# Partition of the deposited flux between ascending and descending steps

A terrace on a vicinal surface collects atoms from the beam and passes them to the two steps that bound it. The share that joins the ascending step is

$$f=\frac{L/2+d_-}{L+d_++d_-},$$

where $L$ is the terrace width and $d_+$ and $d_-$ are two lengths that describe how hard it is to attach at the ascending and at the descending step. The derivation below starts from a diffusion equation, repeats the result with hopping atoms, and then uses it to find whether a train of steps keeps equal spacings.

## 1. Premises and conventions

**Geometry.** The steps are straight and parallel, and the surface descends toward $+x$. The terrace occupies $0<x<L$. The step at $x=0$ is the ascending step: an atom on the terrace reaches it from its lower side. The step at $x=L$ is the descending step: an atom on the terrace reaches it from its upper side.

**Supply and loss.** The beam delivers $F$ atoms per area and time, uniformly. Every arriving atom becomes a mobile adatom. Adatoms neither desorb nor form islands, and none crosses a step without being incorporated there.

**Motion.** The adatom density $n(x)$, in atoms per area, obeys diffusion with a constant coefficient $D$ and no drift. The current toward $+x$ is $j=-D\,n'$, where the prime means $d/dx$.

**Attachment.** The net rate of attachment per length of step is proportional to the excess of the density over an equilibrium value $n_{\rm eq}$, which is the same for both steps. The coefficients are $k_+$ for attachment from the lower terrace and $k_-$ for attachment from the upper terrace. Both have the dimension of a velocity. The kinetic lengths are

$$d_+=\frac{D}{k_+},\qquad d_-=\frac{D}{k_-}.$$

An Ehrlich–Schwoebel barrier is an additional energy barrier for an adatom that descends over a step edge. It lowers $k_-$ and so raises $d_-$.

**Slow steps.** The density is steady, and the motion of the steps is left out of the diffusion problem. The condition for this follows from the balance of atoms. In a uniform train each step receives $FL$ atoms per length and time. If one atom occupies the area $\Omega$ in the crystal layer, the step speed is

$$v=\Omega F L .$$

In a frame that moves with the steps, the current becomes $-Dn'-vn$. The added part, compared with the total supply $FL$ of the terrace, is

$$\frac{vn}{FL}=\Omega n .$$

This is the adatom coverage. The premise is therefore $\Omega n\ll 1$ everywhere on the terrace.

## 2. The density on the terrace

In the steady state, the divergence of the current equals the supply, $j'=F$, so

$$D\,n''+F=0 .$$

Two integrations give

$$n(x)=n_{\rm eq}+A+Bx-\frac{F}{2D}x^2 ,$$

with two constants $A$ and $B$ that the steps determine.

**Ascending step.** Atoms attach at $x=0$ by moving toward $-x$, so the attachment rate is $-j(0)=D\,n'(0)$. The kinetic law reads

$$D\,n'(0)=k_+\,[\,n(0)-n_{\rm eq}\,].$$

With $n'(0)=B$ and $n(0)-n_{\rm eq}=A$, division by $k_+$ gives

$$A=d_+B .$$

**Descending step.** Atoms attach at $x=L$ by moving toward $+x$, so the attachment rate is $j(L)=-D\,n'(L)$. The kinetic law reads

$$-D\,n'(L)=k_-\,[\,n(L)-n_{\rm eq}\,].$$

Here $n'(L)=B-FL/D$. Division by $k_-$ and insertion of $A=d_+B$ give

$$d_-\left(\frac{FL}{D}-B\right)=d_+B+BL-\frac{FL^2}{2D}.$$

Collecting the terms with $B$ on one side yields

$$B\,(L+d_++d_-)=\frac{FL}{D}\left(\frac{L}{2}+d_-\right).$$

The equilibrium density has dropped out, because both steps share the same value.

## 3. The partition

The ascending step receives, per length and time,

$$J_+=D\,n'(0)=DB=FL\,\frac{L/2+d_-}{L+d_++d_-}.$$

The descending step receives

$$J_-=-D\,n'(L)=FL-DB=FL\,\frac{L/2+d_+}{L+d_++d_-}.$$

The two rates are positive and add up to $FL$, the full supply of the terrace. The fraction that joins the ascending step is $f=J_+/(FL)$, which is the formula stated at the start.

Each numerator contains the kinetic length of the *opposite* step. A large $d_-$ means slow attachment at the descending step, and it sends more atoms to the ascending one.

**The dividing line.** Since $B=FfL/D$, the current is

$$j(x)=-D\,n'(x)=F\,(x-fL).$$

It vanishes at $x=fL$. To the left of this line the net current runs toward the ascending step, and to the right it runs toward the descending step. The density has its maximum there, because $n'=0$ and $n''<0$:

$$n(fL)-n_{\rm eq}=\frac{F f L}{D}\left(d_++\frac{fL}{2}\right).$$

With $n_{\rm eq}$ added, this maximum is the density to insert in the condition $\Omega n\ll1$.

**Reading the formula.** Subtracting one half from $f$ and doubling gives

$$2f-1=\frac{d_--d_+}{L+d_++d_-}.$$

Three consequences follow.

- If $d_-=d_+$, each step receives half of the atoms at any terrace width.
- If $d_->d_+$, the ascending step receives more than half, and its share falls as the terrace widens.
- For $L\to\infty$ at fixed kinetic lengths, $f\to 1/2$. For $L\to0$, $f\to d_-/(d_++d_-)$.

The terrace width must therefore be compared with the sum $d_++d_-$ to judge how strongly a barrier biases the partition.

## 4. The same result from hopping atoms

A lattice model connects the kinetic lengths with energy barriers. Let the terrace consist of $N\ge2$ atomic rows parallel to the steps, with spacing $a$, so that $L=Na$. Number the rows $i=1,\dots,N$ from the ascending step. An adatom hops to each neighbouring row at the rate $\Gamma$. Its mean square displacement across the rows grows as $2\Gamma a^2t$, and comparison with $2Dt$ gives

$$D=\Gamma a^2 .$$

From row 1 the atom attaches to the ascending step at the rate $p_+\Gamma$. From row $N$ it attaches to the descending step at the rate $p_-\Gamma$. Attachment is taken as permanent here, which corresponds to $n_{\rm eq}=0$. This does not restrict the result, since $n_{\rm eq}$ drops out of $f$.

Let $h_i$ be the probability that an atom now in row $i$ ends at the ascending step. The next hop from an inner row goes left or right with equal probability, so

$$h_i=\tfrac12\,(h_{i-1}+h_{i+1}).$$

Successive differences are therefore equal. Write $h_i-h_{i+1}=b$.

In row 1 the two possible events have the rates $p_+\Gamma$ and $\Gamma$. Weighting their outcomes gives $(p_++1)h_1=p_+\cdot1+h_2$, or

$$p_+(1-h_1)=b .$$

In row $N$ the atom either attaches to the descending step, where the desired outcome has probability zero, or returns to row $N-1$. Hence $(1+p_-)h_N=h_{N-1}$, or

$$p_-h_N=b .$$

The whole drop in probability from 1 to 0 is the sum of three parts:

$$1=(1-h_1)+(h_1-h_N)+h_N=b\left(\frac1{p_+}+N-1+\frac1{p_-}\right).$$

This fixes $b$, and the probability for row $i$ is

$$h_i=\frac{N-i+1/p_-}{N-1+1/p_++1/p_-}.$$

The beam fills all rows equally, so the fraction is the mean of $h_i$. The mean of $N-i$ over the rows is $(N-1)/2$, and

$$f=\frac{(N-1)/2+1/p_-}{N-1+1/p_++1/p_-}.$$

With $L=Na$ this equals the diffusion result for every $N\ge2$ if

$$d_\pm=a\left(\frac1{p_\pm}-\frac12\right).$$

The substitution confirms it: $L/2+d_-=a\,[(N-1)/2+1/p_-]$ and $L+d_++d_-=a\,[N-1+1/p_++1/p_-]$. The term $-1/2$ belongs to the convention that $L$ counts all $N$ rows, so that each boundary lies half a spacing beyond the outermost row.

Suppose now that attachment at the ascending step is as fast as a terrace hop, $p_+=1$. Suppose also that the hop over the descending edge has the same attempt rate as a terrace hop but an additional barrier $E_{\rm ES}$. Then $p_-=\exp(-E_{\rm ES}/k_BT)$ and

$$d_+=\frac a2,\qquad d_-=a\left(e^{E_{\rm ES}/k_BT}-\frac12\right).$$

Heating lowers $d_-$ at fixed $E_{\rm ES}>0$ and moves the partition toward equal shares.

## 5. What the partition does to a train of steps

Number the steps by $m$ toward $+x$, and let $L_m$ be the terrace on the lower side of step $m$. Step $m$ is the ascending step of terrace $L_m$ and the descending step of terrace $L_{m-1}$. Its speed is

$$v_m=\Omega\,[\,J_+(L_m)+J_-(L_{m-1})\,].$$

For equal terraces this gives $v=\Omega FL$, whatever the value of $f$. The partition thus leaves the speed of a uniform train unchanged, but it governs how the train responds to unequal terraces.

Assume that the density adjusts to the current terrace widths without delay and that the steps do not interact in any other way. The width changes as $dL_m/dt=v_{m+1}-v_m$, so

$$\frac{dL_m}{dt}=\Omega\,[\,J_+(L_{m+1})-J_+(L_m)+J_-(L_m)-J_-(L_{m-1})\,].$$

Insert $L_m=L+\varepsilon\,e^{iqm+\sigma t}$, where $i$ is now the imaginary unit, and keep terms of first order in $\varepsilon$. With $J_\pm'=dJ_\pm/dL$,

$$\sigma=\Omega\,[\,J_+'(e^{iq}-1)+J_-'(1-e^{-iq})\,].$$

The real part decides between growth and decay:

$$\operatorname{Re}\sigma=-\Omega\,(1-\cos q)\,(J_+'-J_-').$$

From Section 3, $J_+-J_-=FL(2f-1)$. Differentiation gives

$$J_+'-J_-'=\frac{d}{dL}\left[\frac{FL\,(d_--d_+)}{L+d_++d_-}\right]=F\,\frac{d_-^2-d_+^2}{(L+d_++d_-)^2}.$$

For $0<q<2\pi$, a variation of the widths decays if $d_->d_+$ and grows if $d_-<d_+$. In this model of straight steps, an Ehrlich–Schwoebel barrier that makes $d_->d_+$ evens out the terraces. The mechanism can be read from the speed: a step is then fed mainly by the terrace ahead of it, so it advances faster into a wide terrace and narrows it.

The fastest decay belongs to $q=\pi$, where wide and narrow terraces alternate. Its rate is

$$\lambda=2\,\Omega F\,\frac{d_-^2-d_+^2}{(L+d_++d_-)^2}.$$

## 6. Numerical illustration: a vicinal (111) metal surface

The example is a model of a vicinal Pt(111) surface with an assumed Ehrlich–Schwoebel barrier. Its kinetic parameters and row spacing are assumed, so the results belong to the model and not to platinum.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 500 K | given |
| Rows per terrace $N$ | 100 | given |
| Deposition rate $\Omega F$ | 0.01 monolayers per second | given |
| Row spacing $a$ | 0.24 nm | assumed |
| Additional barrier $E_{\rm ES}$ | 0.2 eV | assumed |
| Terrace diffusion barrier $E_d$ | 0.3 eV | assumed |
| Attempt rate $\nu$ | 10¹³ s⁻¹ | assumed |

The model also assumes $p_+=1$, $n_{\rm eq}=0$ and $\Gamma=\nu\exp(-E_d/k_BT)$.

**Lengths.** The terrace width is $L=Na=$ 24 nm. The kinetic lengths are $d_+=a/2=$ 0.120 nm and $d_-=$ 24.8 nm.

**Partition.** The formula gives $f=$ 0.752. The ascending step thus receives 75.2 percent of the atoms that land on the terrace, and the descending step receives 24.8 percent. Without the additional barrier, $d_-=d_+$ and each step would receive half. The dividing line lies 18.1 nm from the ascending step.

With an additional barrier, the share of the ascending step falls toward one half as the terrace widens, and a higher barrier shifts this fall to wider terraces. The curves show $f$ against $L$ for different values of $E_{\rm ES}$, with $T=$ 500 K, $a=$ 0.24 nm and $p_+=1$ held fixed. The vertical line marks the terrace width of the example.

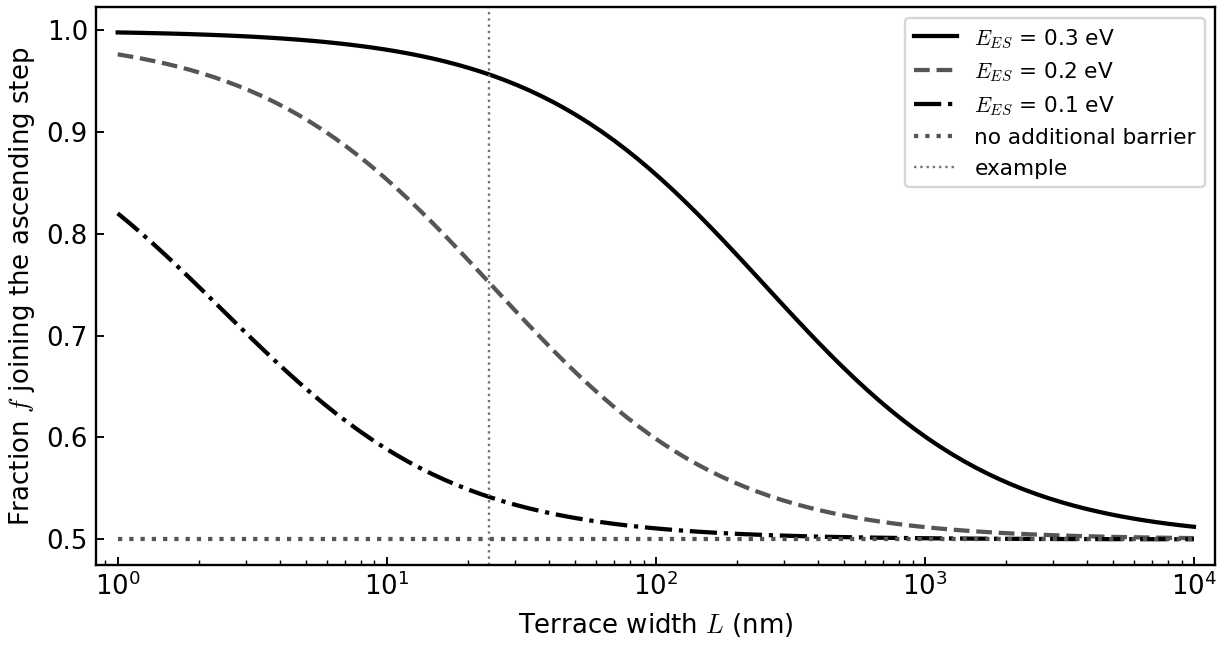

**Step speed.** Each step of the uniform train advances at $\Omega FL=$ 0.240 nm/s. Of this speed, 0.181 nm/s comes from the terrace ahead and 0.0595 nm/s from the terrace behind.

**Check of the slow-step premise.** The diffusion coefficient is $D=\Gamma a^2=$ 5.45 × 10⁻⁶ cm²/s. The maximum density of Section 3, multiplied by $\Omega$, gives a coverage of 3.03 × 10⁻⁹. This is much smaller than 1, as the premise requires.

**Evening out of the terraces.** A small alternation of wide and narrow terraces decays with the time constant $1/\lambda=$ 195 s. During this time the beam deposits 1.95 monolayers.